\section*{Layer-removal sum rule for surface binding energies}

\subsection*{Model}

Atoms occupy the sites of a rigid lattice with bulk coordination $Z_b$. Each pair of occupied nearest-neighbour sites contributes $-\varepsilon$ to the energy, with $\varepsilon>0$, and a free atom has zero energy. A bond is shared by two atoms, so the cohesive energy per atom is
\begin{equation}
E_{\mathrm{coh}}=\tfrac12 Z_b\varepsilon .
\label{eq:coh}
\end{equation}
The removal energy, or surface binding energy, is the rise in energy when one atom is taken to infinity while the others stay in place. An atom with $z$ neighbours present costs $z\varepsilon$.

The crystal is a stack of equivalent layers with periodic lateral boundaries, wide enough for the neighbours of an atom to be distinct. Each bulk atom has $Z_p$ bonds within its layer, $Z_d$ downward and $Z_d$ upward. Thus $Z_b=Z_p+2Z_d$, and an atom in a complete top layer, a terrace atom, has coordination $Z_s=Z_p+Z_d$. The lower layers stay intact while the top layer is removed.

\subsection*{Statement}

Let $N$ atoms of the top layer be removed one by one, in any order, at costs $E_i$. Then
\begin{equation}
W\equiv\sum_{i=1}^{N}E_i=NE_{\mathrm{coh}}+\tfrac12\varepsilon\,(B_+-B_-).
\label{eq:sum}
\end{equation}
Here $B_+$ counts in-layer bonds from these atoms to atoms that stay, and $B_-$ counts their in-layer bonds that are missing from the start. For a complete layer both vanish, and the mean cost $\bar E=W/N$ equals $E_{\mathrm{coh}}$.

The first atom of a complete layer, a kink atom in the half-crystal position (with $Z_b/2$ neighbours) and the last atom cost
\begin{equation}
\begin{aligned}
E_{\mathrm{first}}&=2E_{\mathrm{coh}}\frac{Z_s}{Z_b}=E_{\mathrm{coh}}+\tfrac12Z_p\varepsilon,\\
E_{\mathrm{kink}}&=E_{\mathrm{coh}},\\
E_{\mathrm{last}}&=E_{\mathrm{coh}}-\tfrac12Z_p\varepsilon .
\end{aligned}
\label{eq:events}
\end{equation}
One binding energy therefore describes every removal event in the layer if and only if $Z_p=0$.

If the bonds of a complete top layer are altered beforehand, changing the energy of the starting crystal by $\Delta U$ and leaving the crystal beneath unchanged, then
\begin{equation}
W=NE_{\mathrm{coh}}-\Delta U .
\label{eq:altered}
\end{equation}

\subsection*{Question}

The reference surface is a model of unreconstructed germanium (100): a diamond lattice with $Z_b=4$, $Z_s=2$ and an assumed $E_{\mathrm{coh}}=4.0$~eV, so that $\varepsilon=2$~eV. All energies below are those of this model. Since $Z_d=Z_b-Z_s=2$ and $Z_p=0$, every atom of the top layer costs $E_{\mathrm{coh}}$, like a kink atom. How do the removal energies respond to each of the following changes?

\begin{enumerate}
\item[(a)] The face is (110) instead of (100).
\item[(b)] A finite patch is removed instead of a whole layer, on either face.
\item[(c)] Second neighbours on (100) are bound with an assumed energy $\varepsilon_2=0.1$~eV, at fixed $E_{\mathrm{coh}}$.
\item[(d)] The top atoms on (100) pair into dimers through an extra bond of assumed energy $\varepsilon_d=1.0$~eV, with their other bonds unchanged.
\item[(e)] A modification step weakens both downward bonds of each top atom on (100) by an assumed fraction $f=0.4$.
\end{enumerate}

\subsection*{Predictions by reasoning}

Bulk bonds within the layer spread the costs about a fixed mean. Edges and altered surface bonds move the mean.

(a) On (110) two of the four bonds lie in the layer. The first atom breaks both and the last neither, so the first cost rises by half and the last falls by half. The mean stays.

(b) Digging a pit breaks extra bonds at its rim, whereas an island lacks them. On (110) the mean therefore rises for a pit and falls for an island, in inverse proportion to the patch length. On (100) no in-layer bond crosses the rim, and nothing changes.

(c) Four second neighbours lie in the layer. The first cost rises by $2\varepsilon_2$, the last falls by as much, and the mean stays.

(d) Pairing lowers the starting energy by $\varepsilon_d/2$ per atom, so the mean rises by that amount.

(e) Weakening raises the starting energy by $fE_{\mathrm{coh}}$ per atom and creates no in-layer bond. Every cost falls by the fraction $f$.

\subsection*{Proof}

Every bond that touches at least one of the $N$ atoms is broken once, when the first of its two atoms leaves. With $B_0$ bonds joining the $N$ atoms to one another,
\begin{equation}
W=\varepsilon\,(NZ_d+B_0+B_+),
\label{eq:count}
\end{equation}
whatever the order. Counting the in-layer bond directions of these atoms gives
\begin{equation}
NZ_p=2B_0+B_++B_- .
\end{equation}
Eliminating $B_0$ and using $\varepsilon(Z_d+Z_p/2)=E_{\mathrm{coh}}$ yields Eq.~\eqref{eq:sum}. The count applies to each shell of neighbours separately, and the contributions of several shells add.

The first, kink and last atoms have $Z_d+Z_p$, $Z_b/2$ and $Z_d$ neighbours, which with Eq.~\eqref{eq:coh} gives Eq.~\eqref{eq:events}. For $Z_p>0$ the first and last costs differ; for $Z_p=0$ every atom has $Z_d$ neighbours when it leaves.

Finally, the successive costs add up to the final energy minus the initial energy. Raising the initial energy by $\Delta U$ with the final state fixed gives Eq.~\eqref{eq:altered}.

\subsection*{Calculation}

In units of a quarter of the cubic lattice constant, the bond vectors of one diamond sublattice are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$; those of the other are their negatives. Their scalar products with $(1,0,0)$ are $1,1,-1,-1$, confirming $Z_d=2$ and $Z_p=0$.

\paragraph{(a) Orientation.}
The scalar products with $(1,1,0)$ are $2,0,0,-2$. Hence $Z_d=1$, $Z_p=2$ and $Z_s=3$, and the layer consists of zigzag chains. The first atom costs $3\varepsilon=6$~eV, a chain end (kink) $2\varepsilon$, and the last atom $\varepsilon=2$~eV. A periodic chain of 12 atoms removed in succession costs $(3+10\times2+1)\varepsilon$. Removing alternate atoms first costs $(6\times3+6\times1)\varepsilon$. Both totals equal $24\varepsilon=12E_{\mathrm{coh}}$.

\paragraph{(b) Finite patch.}
On (110), take $n$ consecutive atoms from each of $m$ longer chains. This pit has $B_+=2m$ and $B_-=0$; an isolated island of the same shape has $B_+=0$ and $B_-=2m$. With $N=mn$, Eq.~\eqref{eq:sum} gives
\begin{equation}
\bar E=E_{\mathrm{coh}}\left(1\pm\frac{1}{2n}\right),
\end{equation}
with the upper sign for the pit. For $n=8$ the mean is 4.25~eV for the pit and 3.75~eV for the island, a shift of $\pm6.25$\,\%. On (100), $Z_p=0$ forces $B_+=B_-=0$.

The gap between pit and island on (110) closes as $1/n$ in the plot of the mean cost $\bar E$ against the patch length $n$, drawn for $E_{\mathrm{coh}}=4.0$~eV with $n$ treated as continuous. At $n=1$ the two curves start from the costs of the first and last atoms of a complete layer, 6.0~eV and 2.0~eV. They approach $E_{\mathrm{coh}}$ symmetrically from above and below, whereas a patch on (100) has this mean cost at every size.

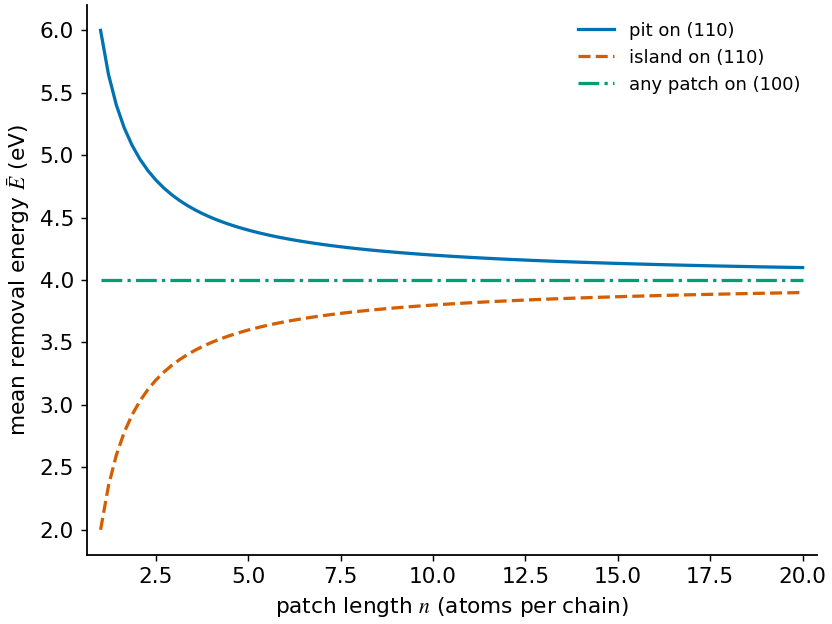

\paragraph{(c) Second neighbours.}
The 12 second-neighbour vectors are $(\pm2,\pm2,0)$ and their permutations. Four lie in the (100) layer, four point up and four down. Let $\varepsilon_1$ be the readjusted nearest-neighbour energy. Then $E_{\mathrm{coh}}=2\varepsilon_1+6\varepsilon_2$ fixes $\varepsilon_1=1.70$~eV, and
\begin{equation}
\begin{aligned}
E_{\mathrm{first}}&=2\varepsilon_1+8\varepsilon_2=E_{\mathrm{coh}}+2\varepsilon_2,\\
E_{\mathrm{last}}&=2\varepsilon_1+4\varepsilon_2=E_{\mathrm{coh}}-2\varepsilon_2 .
\end{aligned}
\end{equation}
The shifts are $\pm5.0$\,\%, so a single binding energy no longer describes the (100) layer.

\paragraph{(d) Dimers.}
The first atom of each pair costs $2\varepsilon+\varepsilon_d$ and its partner $2\varepsilon$. Thus
\begin{equation}
\bar E=E_{\mathrm{coh}}+\tfrac12\varepsilon_d ,
\end{equation}
a rise of 12.5\,\%, in agreement with Eq.~\eqref{eq:altered} for $\Delta U=-N\varepsilon_d/2$. If the exposed layer afterwards pairs in the same way, it releases $N\varepsilon_d/2$, and the net cost returns to $NE_{\mathrm{coh}}$.

\paragraph{(e) Modification.}
Here $\Delta U=2Nf\varepsilon=NfE_{\mathrm{coh}}$, and each top atom costs $2(1-f)\varepsilon=(1-f)E_{\mathrm{coh}}$, a fall of 40\,\%.

Suppose that the modification step removes nothing, and that the removal step takes every atom whose current cost is below a fixed energy $E_x$ and no other. The first unmodified atom to leave would still have both downward bonds and would cost at least $2\varepsilon=E_{\mathrm{coh}}$. The modified layer therefore leaves, and etching then stops, when
\begin{equation}
(1-f)E_{\mathrm{coh}}<E_x<E_{\mathrm{coh}} .
\end{equation}
This window has width $fE_{\mathrm{coh}}=1.60$~eV. Define the synergy as $S=(d-d_1-d_2)/d$, where $d$ is the thickness removed by a full cycle and $d_1$, $d_2$ are the thicknesses removed by each step alone. Inside the window $d$ is one layer and $d_1=d_2=0$, so $S=1$.

The results for a complete layer, in eV, are:

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $E_{\mathrm{first}}$ & $E_{\mathrm{last}}$ & $\bar E$\\
\hline
Reference (100) & 4.00 & 4.00 & 4.00\\
(a) Face (110) & 6.00 & 2.00 & 4.00\\
(c) Second neighbours & 4.20 & 3.80 & 4.00\\
(d) Dimers & 5.00 & 4.00 & 4.50\\
(e) Weakened bonds & 2.40 & 2.40 & 2.40\\
\hline
\end{tabular}
\end{center}